IDEAL LATERAL FIGURE OF MERIT: FIVE-CHANNEL AlGaN/GaN STACK WITH CHARGE BALANCE

PROBLEM

A lateral transistor has a drift region of length L between gate edge and drain. The region is a model stack of five AlGaN/GaN periods, each holding one two-dimensional electron gas. All five gases are contacted in parallel at both ends.

Device data
- Required blocking voltage: V_B = 1200 V
- Thickness of one period: d = 40 nm, so the stack thickness is t = 5d = 200 nm
- Lateral blocking field, assumed: E_c = 2 × 10⁶ V/cm
- In-plane relative permittivity, assumed equal in all layers: ε_r = 10
- Electron sheet densities nᵢ and mobilities μᵢ, assumed (channel 1 is the top one):

channel | nᵢ (cm⁻²) | μᵢ (cm²/(V s))
1 | 8 × 10¹² | 1600
2 | 7 × 10¹² | 1800
3 | 7 × 10¹² | 1800
4 | 7 × 10¹² | 1800
5 | 6 × 10¹² | 1900

Charges
- The stack contains positive fixed charge of total sheet density N₊ and negative fixed charge of total sheet density N₋. Polarisation charges and ionised dopants are both counted.
- Mobile charges in the on-state: electrons, total n_s = Σnᵢ, and holes, total p_s.
- The hole layers connect to a contact at the gate side alone. They carry no current between source and drain.
- In the off-state at V_B, electrons leave through the drain and holes through the gate-side contact. The drift region is then fully depleted.

Find
(a) the condition on the fixed charge for a uniform lateral field;
(b) the specific on-resistance R_sp and the figure of merit V_B²/R_sp of the balanced stack;
(c) the same quantities if channel 1 alone conducts;
(d) the largest charge imbalance with which V_B can still be blocked;
(e) the cost of an imbalance of 0.3 %.

Conventions and premises
- q > 0 is the elementary charge. x runs from the gate edge (x = 0) to the drain (x = L).
- E_x is the lateral field averaged over the stack thickness. F = −E_x = dφ/dx is positive when the drain is positive.
- No electric flux leaves through the top and bottom faces of the stack.
- Breakdown occurs when the largest F in the drift region reaches E_c.
- In the on-state the drain voltage is small: each nᵢ is uniform along x and conduction is ohmic.
- R_sp is drift-region resistance times drift-region area. Contacts and the gated channel are not counted.

SOLUTION

(a) Condition for a uniform field

Take a slice of the depleted stack: length dx, width W, height t. Flux passes through its two end faces alone. Gauss's law gives

ε_r ε₀ t W [E_x(x + dx) − E_x(x)] = q (N₊ − N₋) W dx.

Divide by W dx and use F = −E_x:

dF/dx = −q (N₊ − N₋)/(ε_r ε₀ t).

Hence F is uniform if and only if

N₊ = N₋.

This is charge balance. What it demands of the mobile charge follows from on-state neutrality:

N₊ − N₋ + p_s − n_s = 0, so balance means p_s = n_s.

Each electron removed in the off-state is matched by a removed hole. The density n_s therefore does not appear in the off-state field, and the on-state can use many channels without tilting the field.

(b) Balanced stack

Step 1: length. With F = E_c everywhere,

V_B = ∫₀ᴸ F dx = E_c L, so L = V_B/E_c.

L = 1200 V / (2 × 10⁶ V/cm) = 6 µm.

This is the shortest possible length. Any profile with F ≤ E_c satisfies V_B ≤ E_c L, hence L ≥ V_B/E_c.

Step 2: sheet conductance. A small voltage v across the drift region drives through channel i the current

Iᵢ = q μᵢ nᵢ W v/L.

The channels are in parallel, so their currents add:

I = G W v/L, with G = q Σμᵢnᵢ = q μ n_s.

Here μ = Σμᵢnᵢ/n_s is the density-weighted mean mobility. Units: C · cm²/(V s) · cm⁻² = A/V = S.

channel | qμᵢnᵢ (S)
1 | 0.00205
2 | 0.00202
3 | 0.00202
4 | 0.00202
5 | 0.00183
sum G | 0.00993

Total density: n_s = 3.50 × 10¹³ cm⁻².
Mean mobility: μ = 1770 cm²/(V s).
Sheet resistance: 1/G = 101 Ω per square.

Step 3: specific on-resistance. The drift region has resistance v/I = L/(G W) and area L W. Their product is

R_sp = L²/G = L²/(q μ n_s).

One factor L comes from the resistance, the other from the area. Insert L = V_B/E_c:

R_sp = V_B²/(q μ n_s E_c²).

Numerically,

R_sp = (6.00 × 10⁻⁴ cm)² / (0.00993 S) = 3.62 × 10⁻⁵ Ω cm².

Step 4: figure of merit.

V_B²/R_sp = q μ n_s E_c² = G E_c².

Units: S · V²/cm² = W/cm². Numerically,

V_B²/R_sp = 0.00993 S × (2 × 10⁶ V/cm)² = 3.97 × 10¹⁰ W/cm².

V_B has dropped out: the balanced figure of merit is set by G and E_c. Since L ≥ V_B/E_c for every profile allowed by the breakdown criterion, it is also the upper bound for the given G and E_c.

(c) Channel 1 alone

Keep charge balance, E_c and V_B. The length stays V_B/E_c, and G is replaced by qμ₁n₁:

R_sp,1 = L²/(qμ₁n₁) = 1.76 × 10⁻⁴ Ω cm²,
V_B²/R_sp,1 = qμ₁n₁E_c² = 8.20 × 10⁹ W/cm².

The five-channel stack gains the factor

G/(qμ₁n₁) = 4.84.

For five identical channels this factor would be 5. Here it differs from 5 because the products μᵢnᵢ differ.

(d) Largest tolerable imbalance

Hold the electron densities fixed and lower N₋, so that

N₊ − N₋ = η n_s, with η > 0.

Neutrality in the on-state now gives p_s = (1 − η) n_s. In the off-state a net positive charge remains, and the result of (a) reads

dF/dx = −s, with s = q η n_s/(ε_r ε₀ t).

The field is largest at the gate edge. At breakdown

F(x) = E_c − s x.

Full depletion with a field that does not reverse requires F(L) ≥ 0, that is L ≤ E_c/s. The blocked voltage is

V_B = ∫₀ᴸ (E_c − s x) dx = E_c L − s L²/2.

It grows with L up to L = E_c/s, where it reaches

V_max = E_c²/(2s).

Requiring V_max ≥ V_B gives

η ≤ η_max = ε_r ε₀ t E_c²/(2 q n_s V_B).

Numerically,

η_max = 0.526 %,
η_max n_s = 1.84 × 10¹¹ cm⁻².

The limit contains n_s and t as the ratio n_s/t. For a stack of identical periods this ratio does not depend on their number. Adding periods then lowers R_sp and leaves the tolerated relative imbalance unchanged.

An excess of negative fixed charge gives the mirror image: F rises towards the drain and peaks at x = L. The integral is the same with |s| in place of s, so the limit applies to |η|.

(e) Cost of η = 0.3 %

Field slope:

s = q η n_s/(ε_r ε₀ t) = 9.50 × 10⁸ V/cm².

Define the dimensionless number

u = 2 s V_B/E_c² = η/η_max = 0.570.

It is below 1, so V_B can be blocked, but not with the old length.

Old length. Put L₀ = V_B/E_c into the voltage formula:

V = E_c L₀ − s L₀²/2 = V_B (1 − u/4) = 1030 V.

New length. Solve s L²/2 − E_c L + V_B = 0. The root with L ≤ E_c/s is

L = (E_c/s) [1 − √(1 − u)].

Since L₀ = u E_c/(2s),

L/L₀ = 2 [1 − √(1 − u)]/u = 2/[1 + √(1 − u)].

The last step uses u = [1 − √(1 − u)][1 + √(1 − u)].

Resistance. The electron densities were held fixed, so G is unchanged and R_sp = L²/G scales as L²:

R_sp(η)/R_sp(0) = 4/[1 + √(1 − u)]².

The figure of merit at the required V_B becomes

V_B²/R_sp(η) = q μ n_s E_c² [1 + √(1 − u)]²/4.

Numerical comparison at V_B = 1200 V:

quantity | balanced | η = 0.3 %
L (µm) | 6 | 7.25
R_sp (Ω cm²) | 3.62 × 10⁻⁵ | 5.29 × 10⁻⁵
V_B²/R_sp (W/cm²) | 3.97 × 10¹⁰ | 2.72 × 10¹⁰

The resistance rises by the factor 1.46.

Two limits of the resistance factor:
- Small u: 4/[1 + √(1 − u)]² = 1 + u/2 + terms of order u². Balance, u = 0, returns the ideal result.
- u = 1, that is η = η_max: the factor is 4. The field profile is then a triangle, the length is twice L₀, and one quarter of the ideal figure of merit remains.

With imbalance the figure of merit depends on V_B through u. For fixed nonzero η, s is fixed and u is proportional to V_B, so the relative loss grows with the required voltage.

The plot below shows V_B²/R_sp against η for required voltages of 300 V, 600 V and 1200 V, with the stack thickness, permittivity, E_c, electron densities and mobilities held at the values above. All three curves start from the same balanced value, and the loss at a given η is larger for a higher V_B. The 1200 V curve drops ever more steeply towards one quarter of the ideal value as η approaches its limit of 0.526 %.

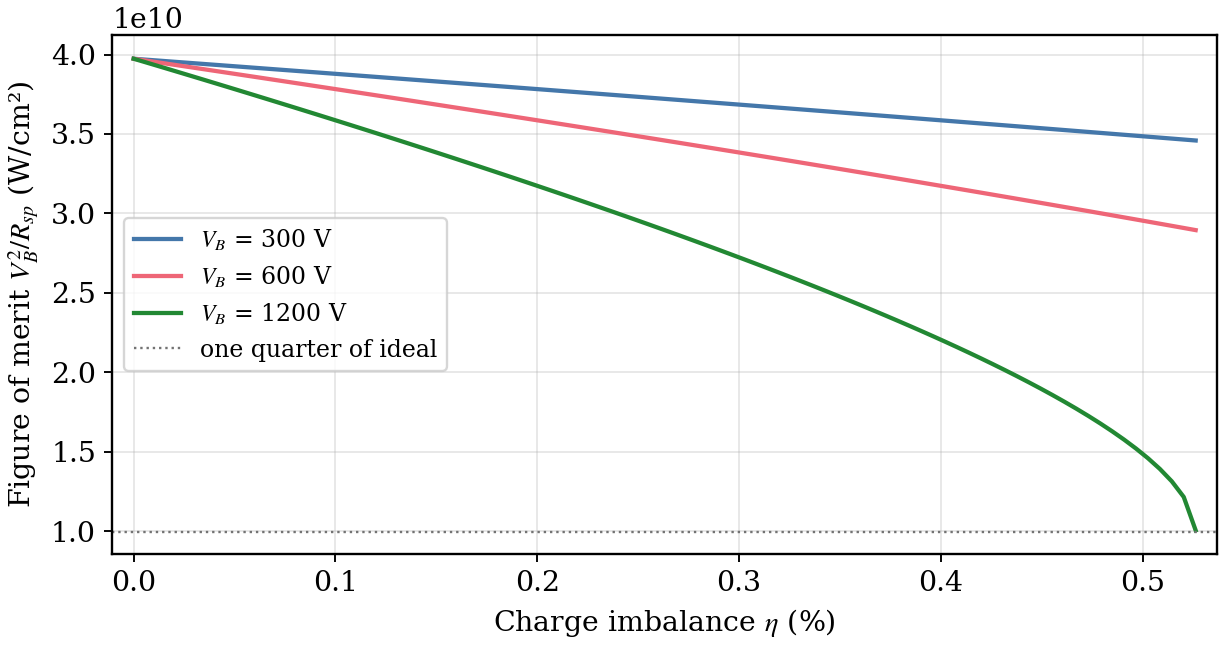

